# Diborane on Si(100): recovering the half-order to first-order crossover from uptake data

Deuterated diborane, B₂D₆, and its monomer BD₃ both deliver boron to a Si(100) surface. The task is to infer the equilibrium constant, both sticking probabilities and the crossover pressure from uptake readings and one measured BD₃ pressure.

## The data and the model

The readings below are made for this exercise and rounded as data are. Here $p$ is the equilibrium partial pressure of B₂D₆, and $R$ is the initial boron uptake rate, in atoms per area and time.

| Reading | $p$ (Pa) | $R$ (nm⁻² s⁻¹) |
|---|---|---|
| 1 | 0.0025 | 0.109 |
| 2 | 0.01 | 0.251 |
| 3 | 0.04 | 0.693 |
| 4 | 0.16 | 2.01 |
| 5 | 0.64 | 6.95 |

Gas and surface are at 450 K. Each rate has an independent standard error of 3 % of its reading. A separate measurement at $p_q=$ 0.16 Pa gives a BD₃ partial pressure $q=$ 0.00115 Pa, with an independent standard error of 5 %. Temperature and B₂D₆ pressures are taken as free of error.

The premises are:

- The gas is ideal, and B₂D₆ ⇌ 2 BD₃ is at equilibrium up to the surface, with $K_D=p_{\mathrm{BD_3}}^2/p$. This constant has the unit of pressure and belongs to the deuterated species.
- $S_1$ and $S_2$ are the probabilities that a striking BD₃ or B₂D₆ molecule leaves all its boron on the surface. They don't depend on pressure.
- No other species delivers boron, and none desorbs during the initial uptake.
- The atomic masses are 10.81 amu for boron (its mean mass) and 2.014 amu for deuterium, so $m_2=2m_1$.

## Step one: build the rate law

**Predict:** how does each species' contribution scale with $p$?

The flux of a Maxwellian gas onto a surface is $p_i/\sqrt{2\pi m_i k_BT}$. Equilibrium gives $p_{\mathrm{BD_3}}=\sqrt{K_Dp}$, and each B₂D₆ carries two boron atoms. Hence

$$R=\frac{S_1\sqrt{K_Dp}}{\sqrt{2\pi m_1k_BT}}+\frac{2S_2\,p}{\sqrt{2\pi(2m_1)k_BT}} .$$

The monomer term is of half order and the dimer term of first order. Define the crossover $p^*$ as the pressure at which they are equal:

$$S_1\sqrt{K_Dp^*}=\sqrt2\,S_2\,p^*\quad\Rightarrow\quad p^*=\frac{K_DS_1^2}{2S_2^2}.$$

**Predict:** what is the local order at $p^*$?

With $s=\sqrt{p/p^*}$, the rate is proportional to $s+s^2$, so

$$n=\frac{d\ln R}{d\ln p}=\frac{1+2s}{2(1+s)} .$$

This tends to 1/2 for small $s$ and to 1 for large $s$. At $p^*$ it equals 3/4.

## Step two: find what the rates can determine

Choose the reference pressure $p_0=$ 1 Pa and set

$$z=\sqrt{p/p_0},\qquad J_0=\frac{p_0}{\sqrt{2\pi m_1k_BT}},\qquad \alpha=S_1\sqrt{K_D/p_0},\qquad \beta=\sqrt2\,S_2 .$$

Then $R=J_0(\alpha z+\beta z^2)$, with $J_0=$ 3.03 × 10⁴ nm⁻² s⁻¹.

**Predict:** can the five rates separate $S_1$ from $K_D$?

They can't: the two enter only through the product in $\alpha$. The rates do fix the crossover, because

$$p^*=p_0\left(\frac{\alpha}{\beta}\right)^2 .$$

The reading $q$ is needed to split $\alpha$ into its factors.

## Step three: fit the two coefficients

Let $\varepsilon$ be the relative standard error of a rate, and hold each weight fixed at the value set by its reading. With $x_i=J_0z_i/R_i$ and $y_i=J_0z_i^2/R_i$, minimise

$$\chi^2=\frac1{\varepsilon^2}\sum_i(1-\alpha x_i-\beta y_i)^2 .$$

Write $G_{11}=\sum x_i^2$, $G_{12}=\sum x_iy_i$, $G_{22}=\sum y_i^2$, $g_1=\sum x_i$, $g_2=\sum y_i$ and $D=G_{11}G_{22}-G_{12}^2$. Setting both derivatives to zero gives

$$\alpha=\frac{G_{22}g_1-G_{12}g_2}{D},\qquad \beta=\frac{G_{11}g_2-G_{12}g_1}{D}.$$

The data yield $\alpha=$ 5.67 × 10⁻⁵ and $\beta=$ 2.82 × 10⁻⁴. The minimum is $\chi^2=$ 1.90. Five readings and two fitted coefficients give an expected value of 3, so the scatter is below what the stated errors lead one to expect.

The B₂D₆ partial pressure $p$ is varied in the plot of the fitted rate and its two terms, with the temperature held at 450 K and $\alpha$ and $\beta$ at their fitted values. The two terms cross at $p^*$, the monomer term being the larger below it and the dimer term above. The readings follow the sum through this crossover.

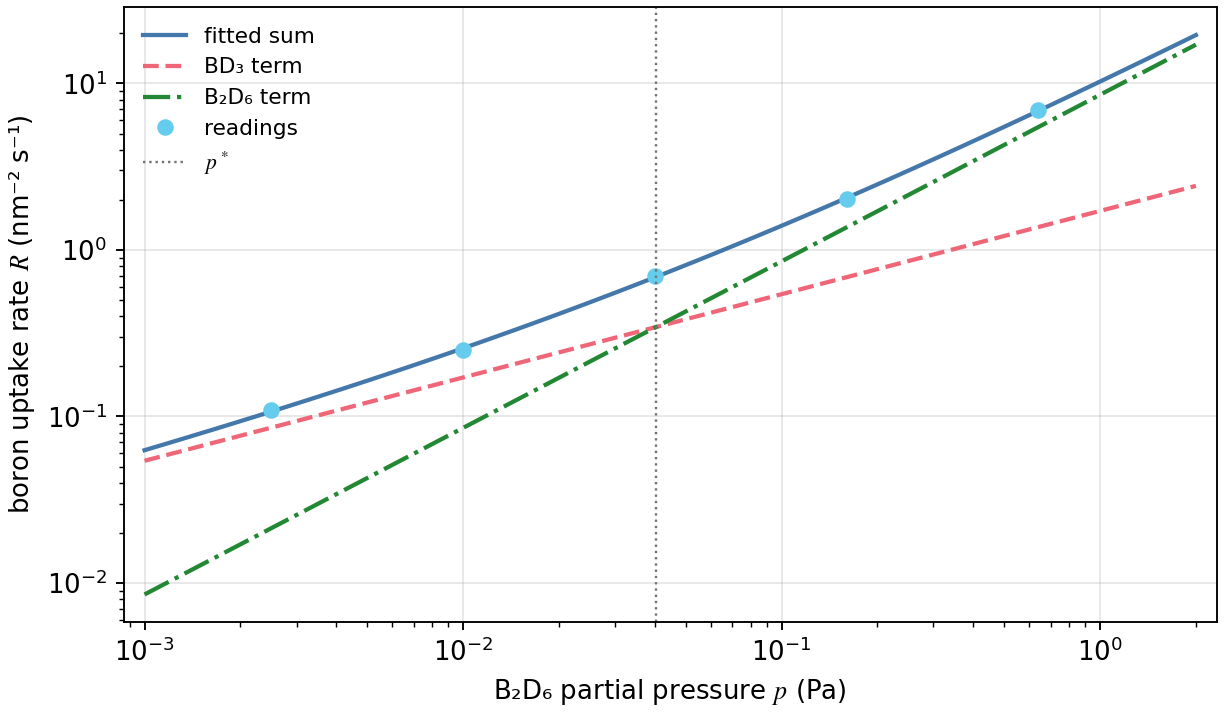

Now invert the definitions:

$$K_D=\frac{q^2}{p_q},\qquad S_1=\frac{\alpha}{\sqrt{K_D/p_0}},\qquad S_2=\frac{\beta}{\sqrt2}.$$

## Step four: carry the errors through

Let $t_i$ be the relative error of rate $i$. At fixed weights, it changes $g_1$ by $x_it_i$ and $g_2$ by $y_it_i$. The fit is linear in these sums. Since the $t_i$ are independent with variance $\varepsilon^2$, the covariance matrix is $\varepsilon^2G^{-1}$:

$$C_{\alpha\alpha}=\frac{\varepsilon^2G_{22}}D,\qquad C_{\beta\beta}=\frac{\varepsilon^2G_{11}}D,\qquad C_{\alpha\beta}=-\frac{\varepsilon^2G_{12}}D .$$

**Predict:** does the correlation between $\alpha$ and $\beta$ help or harm the estimate of $p^*$?

To first order, $\delta p^*/p^*=2(\delta\alpha/\alpha-\delta\beta/\beta)$, so

$$\left(\frac{\sigma_{p^*}}{p^*}\right)^2=4\left[\frac{C_{\alpha\alpha}}{\alpha^2}+\frac{C_{\beta\beta}}{\beta^2}-\frac{2C_{\alpha\beta}}{\alpha\beta}\right].$$

All $x_i$ and $y_i$ are positive, hence $G_{12}>0$ and $C_{\alpha\beta}<0$. The last term therefore adds to the variance: the correlation harms the estimate.

For the other quantities, with $\varepsilon_q$ the relative standard error of $q$,

$$\frac{\sigma_{K_D}}{K_D}=2\varepsilon_q,\qquad \left(\frac{\sigma_{S_1}}{S_1}\right)^2=\frac{C_{\alpha\alpha}}{\alpha^2}+\varepsilon_q^2,\qquad \frac{\sigma_{S_2}}{S_2}=\frac{\sqrt{C_{\beta\beta}}}{\beta}.$$

| Quantity | Inferred value | Relative standard error (%) |
|---|---|---|
| $K_D$ | 8.27 × 10⁻⁶ Pa | 10 |
| $S_1$ | 0.0197 | 6.0 |
| $S_2$ | 2.00 × 10⁻⁴ | 3.4 |
| $p^*$ | 0.0403 Pa | 12 |

The crossover is thus at (0.0403 ± 0.0050) Pa.

**Predict:** what happens if $p^*$ is computed from the first three rows of this table as though their errors were independent?

The central value is unchanged, but the relative error becomes 17 %, which is too large here. An error in $q$ multiplies $K_D$ and divides $S_1^2$ by the same factor, so it cancels from $K_DS_1^2$. Treating the rows as independent misses this cancellation, and it also misses the correlation between $\alpha$ and $\beta$.

## Step five: check the pressure variable

Suppose the gauge reports the feed pressure $p_f$, meaning the pressure the diborane would have at the same volume and temperature if none had dissociated. Two BD₃ molecules come from one B₂D₆, so

$$p_f=p+\tfrac12\sqrt{K_Dp},\qquad \frac{p_f-p}{p}=\frac12\sqrt{\frac{K_D}{p}} .$$

**Predict:** what makes dissociation slight at the crossover?

Inserting $p^*$ turns the relative difference into $S_2/(\sqrt2\,S_1)$. Dissociation is slight there when $S_2\ll S_1$. For the inferred values the difference is 0.72 %.

In terms of feed pressure, half order therefore requires $K_D/4\ll p\ll p^*$: the lower bound keeps dissociation slight, and the upper bound keeps the monomer term dominant. The inferred ratio $p^*/K_D$ is 4880.

Finally, the fitted local order rises from 0.60 at the lowest tabulated pressure to 0.90 at the highest. The readings span the crossover without reaching either limiting order, and the two-term fit recovers both coefficients from that span.